# Finding a barrier energy from a torque curve

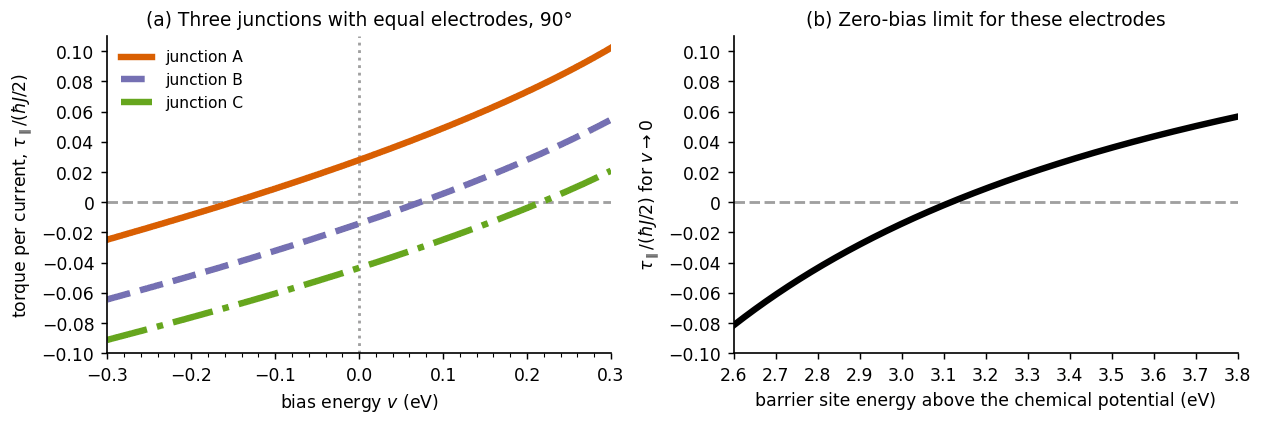

**Problem.** Three model tunnel junctions differ only in the site energy $\varepsilon_B$ of their barriers. Find $\varepsilon_B$ for junction C.

**Data.** Each junction is a one-channel chain at zero temperature, treated for weak tunnelling, with magnetizations at 90°. $\tau_\parallel$ is the damping-like torque on the right electrode and $J$ the electron number current. In both electrodes, majority and minority site energies lie 0.8 and 1.6 eV above the chemical potential; the hopping is 1 eV.

**Step 1: choose the bias.** As $v\to0$, torque and current both vanish, but their ratio stays finite. It becomes the spin polarization of tunnelling,

$$P=\frac{w_\uparrow-w_\downarrow}{w_\uparrow+w_\downarrow},$$

where $w_\uparrow$ and $w_\downarrow$ measure how easily majority and minority electrons enter the barrier. So mark the height at which the green curve meets the dotted vertical line.

**Step 2: transfer the height.** Find the same height on the black curve in (b) and drop to the energy axis:

$$\varepsilon_B\approx2.8\ \text{eV}.$$

The black curve rises throughout the range drawn, so there is only one match. Its slope here is about 0.17 per eV, so a height error of 0.002 shifts the answer by only $0.002/0.17\approx0.01$ eV.

**Step 3: check with wave matching.** For these electrodes, matching waves at the barrier gives

$$w_\uparrow\propto\frac{0.917}{\varepsilon_B-0.8},\qquad w_\downarrow\propto\frac{0.600}{\varepsilon_B-1.6},$$

with energies in eV. The numerators are proportional to the electron speeds. At 2.8 eV the weights are 0.459 and 0.500. Minority electrons are slower, yet tunnel more easily, because the barrier stands less far above their site energy. Compare the resulting $P$ with your mark.

**Step 4: interpret the zero.** Follow the green curve to the dashed line. At that bias electrons still flow, but $\tau_\parallel$ is zero: a torque part that reverses with bias cancels one that does not.

**Your turn.** On which side of the zero in (b) does junction A's barrier lie, and which spin tunnels more easily there?